# The small-wavevector limit of the surface exchange-correlation energy

The exchange-correlation energy per unit area of a jellium surface can be resolved by the wavevector magnitude $k$ of the density fluctuations that produce it:

$$\sigma_{xc}=\int_0^\infty d\!\left(\frac{k}{2k_F}\right)\gamma(k).\tag{1}$$

The comments below derive the Langreth–Perdew limit, in which $\gamma$ is linear in $k$, show that the local density approximation (LDA) gives $k^2$ instead, and join the two by an interpolation.

## Conventions and premises

**1. Which $k$ is meant.** Hartree atomic units are used: $\hbar$, the electron mass and $e^2/4\pi\epsilon_0$ equal 1, so frequencies are energies. A uniform positive background of density $n_0$ fills the slab $0<z<L$ over a large area $A$, with periodic boundary conditions in the plane. It is neutralised by $N=n_0AL$ spin-unpolarised electrons, and

$$n_0=\frac{3}{4\pi r_s^3},\qquad k_F=(3\pi^2n_0)^{1/3},\qquad \omega_p=\sqrt{4\pi n_0}.$$

A wavevector $\mathbf k=(\mathbf q,k_z)$ has a component $\mathbf q$ in the plane and a component $k_z$ along the normal. The variable in (1) is the three-dimensional magnitude $k=\sqrt{q^2+k_z^2}$.

**2. What is assumed.** The linear law rests on three premises.

- **(A)** For every coupling $0\le\lambda\le1$ there is an external potential in which electrons with the interaction $\lambda/r$ have a nondegenerate ground state with the physical density $n(\mathbf r)$.
- **(B)** For $\lambda>0$, the fluctuations at small $k$ are the harmonic oscillations of a plasma with density $n_0$ inside the slab and zero outside. The electrons have inertia and feel the Coulomb field of the fluctuation, without pressure or damping. The Fermi wavelength and the width of the surface profile are thus set to zero against $1/k$.
- **(C)** The limit $L\to\infty$ is taken before $k\to0$.

## From the hole to $\gamma(k)$

**3. Where a wavevector enters.** Under (A), the Hellmann–Feynman theorem gives the adiabatic connection formula

$$E_{xc}=\frac12\int_0^1d\lambda\int d^3r\,d^3r'\,\frac{n(\mathbf r)\,h_\lambda(\mathbf r,\mathbf r')}{|\mathbf r-\mathbf r'|}.\tag{2}$$

The exchange-correlation hole $h_\lambda$ is related to the density fluctuation operator $\delta n=\hat n-n$ by

$$n(\mathbf r)h_\lambda(\mathbf r,\mathbf r')=\langle\delta n(\mathbf r)\,\delta n(\mathbf r')\rangle_\lambda-n(\mathbf r)\,\delta(\mathbf r-\mathbf r').$$

Write the Coulomb interaction as the Fourier integral of $4\pi/k^2$, and define $\delta n_{\mathbf k}=\int d^3r\,e^{-i\mathbf k\cdot\mathbf r}\delta n(\mathbf r)$. The delta function integrates to $N$, and (2) becomes

$$E_{xc}=\int\frac{d^3k}{(2\pi)^3}\left[W(\mathbf k)-\frac{2\pi N}{k^2}\right],\qquad W(\mathbf k)=\frac{2\pi}{k^2}\int_0^1d\lambda\,\langle|\delta n_{\mathbf k}|^2\rangle_\lambda.\tag{3}$$

It is the interaction that has been decomposed, so (3) needs no translational symmetry of the density. The function $W$ is the Coulomb energy of the fluctuations at $\mathbf k$, averaged over the coupling.

**4. Why the term in $1/k^2$ drops out.** The surface energy is the excess of $E_{xc}$ over its value for the same $N$ electrons in a uniform gas of density $n_0$, divided by the total area of the two faces. The term $2\pi N/k^2$ is the same in both systems and cancels. Hence

$$\sigma_{xc}=\int\frac{d^3k}{(2\pi)^3}\,w(\mathbf k),\qquad w=\lim_{L\to\infty}\frac12\,\frac{W-W_{\rm bulk}}{A}.\tag{4}$$

Let $\overline w(k)$ be the average of $w$ over the directions of $\mathbf k$. A spherical shell contributes $k^2\overline w\,dk/2\pi^2$ to (4) and $\gamma\,dk/2k_F$ to (1). Equating them gives

$$\gamma(k)=\frac{k_Fk^2}{\pi^2}\,\overline w(k).\tag{5}$$

A law $\gamma\propto k$ therefore requires $\overline w$ to diverge as $1/k$. A finite, nonzero $\overline w(0)$ gives $\gamma\propto k^2$.

## The plasmons of the slab

**5. Why a Coulomb energy becomes a zero-point energy.** Under (B), displace the electrons by a small field $\boldsymbol\xi(\mathbf r)$. With $\Theta=1$ inside the slab and $0$ outside, the density change and its potential $\phi$ obey

$$\delta n=-\nabla\cdot(n_0\Theta\boldsymbol\xi),\qquad \nabla^2\phi=-4\pi\,\delta n.$$

The derivative of $\Theta$ supplies sheets of charge on the faces. The energy is

$$H=\frac{n_0}{2}\int\Theta\,|\dot{\boldsymbol\xi}|^2\,d^3r+\lambda U,\qquad U=\frac1{8\pi}\int|\nabla\phi|^2\,d^3r,$$

and the equation of motion inside the slab is $\ddot{\boldsymbol\xi}=-\lambda\nabla\phi$. A mode of frequency $\omega>0$ has $\boldsymbol\xi=\lambda\nabla\phi/\omega^2$. Inserting this in Poisson's equation gives

$$\nabla\cdot(\varepsilon\nabla\phi)=0,\qquad \varepsilon=1-\frac{\lambda\omega_p^2}{\omega^2}\,\Theta.\tag{6}$$

Displacements with $\delta n=0$ have no restoring force and contribute nothing to $W$.

Coupling and frequency enter (6) through the ratio $\lambda/\omega^2$. The shape of mode $j$ is therefore independent of $\lambda$, and its frequency is $\sqrt\lambda\,\omega_j$, where $\omega_j$ is the value at full coupling. In the ground state of a harmonic oscillator, half of the zero-point energy is potential energy, so $\lambda\langle U_j\rangle_\lambda=\sqrt\lambda\,\omega_j/4$. The integral required by (3) is

$$\int_0^1d\lambda\,\langle U_j\rangle_\lambda=\int_0^1\frac{\omega_j\,d\lambda}{4\sqrt\lambda}=\frac{\omega_j}{2}.\tag{7}$$

The Coulomb energy at full coupling is $\omega_j/4$. The coupling integral doubles it and so restores the kinetic half of the zero-point energy.

**6. A mode has one $\mathbf q$ but many $k_z$.** Translational symmetry in the plane allows $\phi=f(z)\,e^{i\mathbf q\cdot\mathbf r}$. Let $\tilde f(k_z)=\int dz\,e^{-ik_zz}f(z)$. The Fourier component $\mathbf k$ enters $U$ with a weight proportional to $k^2|\tilde f|^2$, so the energy of mode $j$ is distributed over $k_z$ according to

$$P_j(k_z)=\frac{k^2\,|\tilde f_j(k_z)|^2}{\int dz\,(f_j'^2+q^2f_j^2)},\qquad \int\frac{dk_z}{2\pi}\,P_j=1.\tag{8}$$

The profiles $f_j$ are taken real, and the normalisation follows from Parseval's theorem. Different normal modes are uncorrelated in the ground state, so their contributions add. With $A/(2\pi)^2$ values of $\mathbf q$ per unit area of wavevector space, (7) and (8) give

$$W=A\sum_j\frac{\omega_j}{2}\,P_j(k_z),\qquad W_{\rm bulk}=AL\,\frac{\omega_p}{2}.\tag{9}$$

The second expression counts one plasmon of frequency $\omega_p$ for each $\mathbf k$ of a uniform gas of volume $AL$. It remains to solve (6) at $\lambda=1$, with $f$ and $\varepsilon f'$ continuous at the faces and $f\to0$ far from the slab.

**7. The modes with $\varepsilon\ne0$ are the surface plasmons.** In this case $f''=q^2f$ in each of the three regions. Mirror symmetry selects the combinations

$$f_\pm=e^{-q|z|}\pm e^{-q|z-L|}.$$

Put $\eta=e^{-qL}$. At $z=0$ the slope is $q(1\pm\eta)$ outside and $-q(1\mp\eta)$ inside. Continuity of $\varepsilon f'$ requires $\varepsilon=-(1\pm\eta)/(1\mp\eta)$ inside, which means

$$\omega_\pm^2=\tfrac12\,\omega_p^2\,(1\mp\eta).\tag{10}$$

The transform of $e^{-q|z|}$ is $2q/k^2$, so $|\tilde f_\pm|^2=(8q^2/k^4)(1\pm\cos k_zL)$. For the denominator of (8), integrate by parts and use $-f_\pm''+q^2f_\pm=2q[\delta(z)\pm\delta(z-L)]$; the result is $4q(1\pm\eta)$. Thus

$$P_\pm=\frac{2q}{k^2}\,\frac{1\pm\cos k_zL}{1\pm\eta}.\tag{11}$$

As $qL\to\infty$, both frequencies tend to $\omega_s=\omega_p/\sqrt2$, and the cosines cancel in the sum $P_++P_-$. Each face then carries one mode of frequency $\omega_s$ with the normalised Lorentzian distribution

$$P_s=\frac{2q}{q^2+k_z^2}.$$

**8. The modes with $\varepsilon=0$ are the bulk plasmons.** These have $\omega=\omega_p$, the same frequency as in the uniform gas. Their contribution to the surface energy comes from a change in their distribution over $k_z$.

Since $\varepsilon f'$ vanishes inside, the decaying exponential outside must have zero slope at the face, and so it vanishes altogether. Continuity then gives $f(0)=f(L)=0$, while (6) leaves $f$ free in the interior. The standing waves

$$f_m=\sin p_mz,\qquad p_m=\frac{m\pi}{L},\qquad m=1,2,\dots$$

form a complete set of such functions and are orthogonal in both the kinetic and the potential energy. For them the denominator of (8) is $L(p_m^2+q^2)/2$, so

$$\sum_mP_m=k^2\int_0^Ldz\int_0^Ldz'\,e^{-ik_z(z-z')}G(z,z'),$$

$$G(z,z')=\frac2L\sum_m\frac{\sin p_mz\,\sin p_mz'}{p_m^2+q^2}.$$

This $G$ is the eigenfunction expansion of the Green function of $-d^2/dz^2+q^2$ with zero boundary values. The function $g(z)=k^2\int_0^LG(z,z')\,e^{ik_zz'}dz'$ therefore solves $-g''+q^2g=k^2e^{ik_zz}$ with $g(0)=g(L)=0$. A particular solution is $e^{ik_zz}$, and subtracting the homogeneous solution with the same boundary values gives

$$g(z)=e^{ik_zz}-\frac{\sinh q(L-z)+e^{ik_zL}\sinh qz}{\sinh qL}.$$

Multiply by $e^{-ik_zz}$ and integrate across the slab. The first term gives $L$, and the second is evaluated by two integrations by parts:

$$\sum_mP_m=L-\frac{2q}{k^2}\,\frac{\cosh qL-\cos k_zL}{\sinh qL}.\tag{12}$$

The term $L$ reproduces $W_{\rm bulk}$. As $qL\to\infty$ the remainder tends to $-P_s$, shared between two faces. Each face thus removes half a bulk plasmon, and removes it with the same Lorentzian distribution with which it adds a surface plasmon.

**9. A check on the half.** The $f$-sum rule states that the excitation energies, weighted by the squared matrix elements of $\delta n_{\mathbf k}$, add up to $Nk^2/2$. At full coupling, mode $j$ has excitation energy $\omega_j$ and contributes $(k^2/2\pi)\,A\,\omega_jP_j/4$ to $\langle|\delta n_{\mathbf k}|^2\rangle$. The rule therefore reads

$$\sum_j\omega_j^2P_j=\omega_p^2L.\tag{13}$$

Equations (10) and (11) give

$$\omega_+^2P_++\omega_-^2P_-=\omega_p^2\,\frac{2q}{k^2}\,\frac{1+\eta^2-2\eta\cos k_zL}{1-\eta^2},$$

which is $\omega_p^2$ times the deficit in (12). So (13) holds at every thickness. Its right side has no surface term, and a new mode of frequency $\omega_s$ must be paid for with $\omega_s^2/\omega_p^2=1/2$ of a bulk mode.

Counting standing waves gives a different number. The number of modes with $p_m<K$ is the integer part of $KL/\pi$. On average over $K$ it falls short of $KL/\pi$ by $1/2$, which is a quarter of a mode per face. That count sorts the modes by $p_m$, whereas (1) sorts their energy by Fourier wavevector. The kinks of $f_m$ at the faces give $P_m$ tails that fall as $1/k_z^2$, so each standing wave has weight on both sides of any cut-off. The count that belongs to (1) is (12).

## The limit

**10. Assembling the result.** Insert (10), (11) and (12) in (9), subtract $W_{\rm bulk}$ and divide by the total area of the two faces. For $q>0$ and $L\to\infty$,

$$w(\mathbf k)=\frac12\left(\omega_s-\frac{\omega_p}{2}\right)P_s=\Delta\,\frac{q}{k^2},\qquad \Delta\equiv\omega_s-\frac{\omega_p}{2}=\frac{\sqrt2-1}{2}\,\omega_p.\tag{14}$$

At finite $L$, the weights (11) and the deficit in (12) are bounded by a constant times $(q+1/L)/k^2$. The limit may therefore be taken under the average over directions at fixed $k$, as (C) prescribes. With $\vartheta$ the angle between $\mathbf k$ and the normal, $q=k\sin\vartheta$ and

$$\overline w=\frac{\Delta}{k}\cdot\frac12\int_0^\pi\sin^2\vartheta\,d\vartheta=\frac{\pi\Delta}{4k}.$$

This is the $1/k$ divergence required in comment 4. Equation (5) now gives, under premises (A) to (C),

$$\boxed{\gamma(k)\to\frac{k_F}{4\pi}\left(\omega_s-\frac{\omega_p}{2}\right)k\qquad(k\to0).}\tag{15}$$

The slope is positive because $1/\sqrt2>1/2$. Since $k_F\propto r_s^{-1}$ and $\omega_p\propto r_s^{-3/2}$, it scales as $r_s^{-5/2}$.

**11. Cylinder and sphere compared.** Extend the term (14) to all $k_z$. Integrating it with the measure $dk_z/2\pi$ assigns the zero-point shift $\Delta/2$ to each $\mathbf q$. Its energy per unit area in the cylinder $q<K$ is then

$$\int_0^K\frac{q\,dq}{2\pi}\,\frac\Delta2=\frac{\Delta K^2}{8\pi}.$$

The sphere $k<K$ contains the part of each Lorentzian with $|k_z|<\sqrt{K^2-q^2}$, which is the fraction $(2/\pi)\arccos(q/K)$. Using $\int_0^1t\arccos t\,dt=\pi/8$,

$$\int_0^K\frac{q\,dq}{2\pi}\,\frac\Delta2\,\frac2\pi\arccos\frac qK=\frac{\Delta K^2}{16\pi}.$$

The same value follows from integrating (15) in (1) up to $K$. The term (14) alone, extended to all $k_z$, thus gives twice the slope of (15) in a decomposition in $q$. The factor persists as $K\to0$, because the width of the Lorentzian is $q$ itself and shrinks with the sphere.

**12. What the linear term says about the hole.** Let $h_s(u)$ be the surface excess, per unit area, of $\int_0^1d\lambda\int d^3r\,n(\mathbf r)h_\lambda(\mathbf r,\mathbf r+\mathbf u)$, averaged over the directions of $\mathbf u$. By (3) and (4) its Fourier transform is $k^2\overline w/2\pi$, which tends to $\Delta k/8$. This vanishes at $k=0$, in agreement with the normalisation of the hole to $-1$ in both the slab and the uniform gas.

With a convergence factor $e^{-\tau k}$, the three-dimensional inverse transform of $k$ is

$$\frac1{2\pi^2u}\int_0^\infty k^2e^{-\tau k}\sin ku\,dk=\frac{3\tau^2-u^2}{\pi^2(\tau^2+u^2)^3}.$$

For $u\gg\tau$ this becomes $-1/\pi^2u^4$. The linear term therefore contributes the tail $-\Delta/(8\pi^2u^4)$ to $h_s$. A term in $k^2$ is a polynomial in the components of $\mathbf k$ and contributes no tail.

## The local density approximation

**13. The LDA at a given $k$.** Take a single face, with the metal at $z>0$ and the density $n_0s(z)$. Two further premises are needed, one for the profile and one for the uniform gas.

- **(D)** The profile $s$ rises monotonically from 0 to 1, with $\sqrt s$ integrable on the vacuum side and $1-s$ integrable on the metal side. Neutrality requires $\int(s-\theta)\,dz=0$, where $\theta(z)$ is the unit step.
- **(E)** In a uniform gas of density $n$, each $\mathbf k$ carries a single mode of frequency $\Omega_\lambda=\sqrt{\Omega_0^2+4\pi n\lambda}$. The frequency $\Omega_0$ is chosen to reproduce the structure factor $S_F$ of the ideal Fermi gas at $\lambda=0$.

With $y=k/[2(3\pi^2n)^{1/3}]$, that structure factor is $S_F=(3y-y^3)/2$ for $y<1$ and $S_F=1$ for $y\ge1$. The $f$-sum rule gives a single mode the strength $\langle|\delta n_{\mathbf k}|^2\rangle_\lambda=Nk^2/2\Omega_\lambda$, so $\Omega_0=k^2/2S_F$. By (3), the value of $W$ per unit volume is

$$b(k;n)=\pi n\int_0^1\frac{d\lambda}{\Omega_\lambda}=\frac12\left(\sqrt{\Omega_0^2+4\pi n}-\Omega_0\right).\tag{16}$$

As $k\to0$, $\Omega_0$ vanishes and $b\to\sqrt{\pi n}$, half the plasma frequency at density $n$. Premise (E) thus agrees with (9) in the uniform gas.

The LDA gives each layer $dz$ the energy of a uniform gas at the local density. The terms $2\pi n/k^2$ cancel against the bulk reference by neutrality. Neutrality also allows the subtracted term $\theta(z)\,b(k;n_0)$ to be replaced by $s(z)\,b(k;n_0)$. The result is independent of the direction of $\mathbf k$, and (5) gives

$$\gamma_{\rm LDA}(k)=\frac{k_Fk^2}{\pi^2}\int dz\,\big[b(k;n_0s)-s\,b(k;n_0)\big].\tag{17}$$

**14. Why the limit may be taken under the integral.** The integral in (17) runs over an infinite range, so we seek an integrable bound independent of $k$. Equation (16) obeys $0\le b\le\sqrt{\pi n}$ at every $k$, and on the vacuum side the integrand is bounded by a constant times $\sqrt s$. On the metal side $\partial b/\partial n$ stays bounded as $k\to0$, and the integrand is bounded by a constant times $1-s$. Both bounds are integrable by (D). The dominated convergence theorem gives

$$\gamma_{\rm LDA}(k)\to\frac{k_F\,\omega_p\,\ell}{2\pi^2}\,k^2,\qquad \ell=\int dz\,\big(\sqrt s-s\big).\tag{18}$$

**15. Why no profile repairs the power of $k$.** The LDA has $\overline w(0)=\omega_p\ell/2$, a frequency times a length fixed by the profile. In (14) the corresponding length is $q/k^2$, which grows with the wavelength, as does the range $1/q$ of the surface plasmon's field. For a sharp step, $s=\theta$, the integrand of (17) vanishes at every $k$, although (15) was derived for that very edge. For any profile obeying (D), the ratio of (18) to (15) is

$$\frac{\gamma_{\rm LDA}}{\gamma}\to\frac{k}{k_\times},\qquad k_\times=\frac{\pi\Delta}{2\omega_p\ell}=\frac{\pi(\sqrt2-1)}{4\ell}.\tag{19}$$

The LDA therefore captures a vanishing fraction of $\gamma$ as $k\to0$.

**16. What the limit fixes in an interpolation.** Equation (19) calls for a correction to the LDA at small $k$. Add a last premise, **(F)**: the LDA is accepted for $k$ above a joining wavevector $k_m$. Since $\gamma_{\rm LDA}$ has zero slope at the origin, the correction must start from zero with the slope of (15). For a smooth join, it must vanish together with its derivative at $k_m$. The polynomial of lowest degree that meets these four conditions is a cubic, and the interpolated curve is

$$\gamma_I(k)=\gamma_{\rm LDA}(k)+\frac{k_F\Delta}{4\pi}\,k\left(1-\frac{k}{k_m}\right)^2\theta(k_m-k).$$

Inserting it in (1) and using $\int_0^1t(1-t)^2dt=1/12$ gives

$$\sigma_{xc}^I-\sigma_{xc}^{\rm LDA}=\frac{\Delta\,k_m^2}{96\pi}.\tag{20}$$

This wavevector interpolation raises the surface energy. The limit (15) supplies the factor $\Delta$, while the size of the correction also depends on the chosen shape and on $k_m$.

## Numerical illustration

**17. Jellium at the density of magnesium.** Take $r_s$ = 2.66. All values below belong to this jellium model. The density is $n_0$ = 8.56 × 10²² cm⁻³ and the Fermi wavevector is $k_F$ = 13.6 nm⁻¹. The plasmon energies are $\omega_p$ = 10.86 eV and $\omega_s$ = 7.68 eV, so that $\Delta$ = 2.25 eV.

In terms of $x=k/2k_F$, the limit (15) reads $\gamma\to c_1x$, with $c_1=k_F^2\Delta/2\pi$ = 10.7 J/m².

For the LDA, take the profile $s=1/(1+e^{-z/a})$ with an assumed width $a$ = 0.3 Å. It is neutral because $s-\theta$ is odd in $z$. With $dz=a\,ds/[s(1-s)]$ and $s=t^2$,

$$\ell=a\int_0^1\frac{2\,dt}{1+t}=2a\ln2,$$

which is 0.416 Å. The limit (18) reads $\gamma_{\rm LDA}\to c_2x^2$, with $c_2=2k_F^3\omega_p\ell/\pi^2$ = 37.2 J/m². By (19) the two limiting forms cross at $x$ = 0.287.

The table compares them with the numerical integral (17). The three middle columns are in J/m².

| $x$ | Linear limit (15) | LDA limit (18) | LDA integral (17) | Ratio of (17) to (15) |
|---|---|---|---|---|
| 0.01 | 0.107 | 0.00372 | 0.00360 | 0.0337 |
| 0.03 | 0.320 | 0.0335 | 0.0303 | 0.0948 |
| 0.1 | 1.07 | 0.372 | 0.266 | 0.250 |

The LDA integral lies below the linear limit in each row, and the ratio falls as $x$ decreases. For an assumed joining point $k_m/2k_F$ = 0.25, the interpolation (20) adds 0.0555 J/m² to the LDA surface energy. For an assumed joining point of 0.5 it adds 0.222 J/m², four times as much, with the same slope at $k=0$.

As a function of $x$, the figure shows the correction $\gamma_I-\gamma_{\rm LDA}$ at $r_s$ = 2.66 for the joining points 0.25 and 0.5, together with the linear limit (15). Both corrections leave the origin along that line, peak at $k=k_m/3$ and vanish smoothly at $k_m$. The areas under them are the additions (20) to the surface energy, 0.0555 and 0.222 J/m², so the limit fixes how the correction starts but not its size.

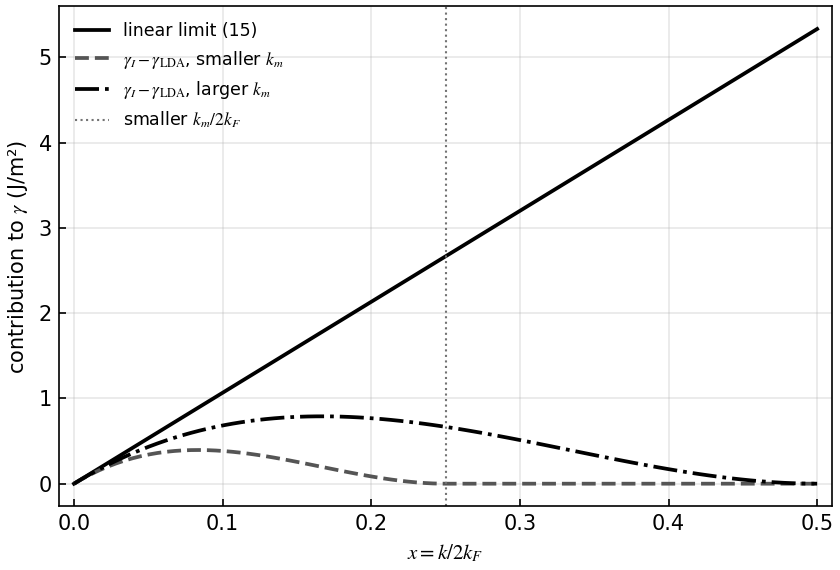

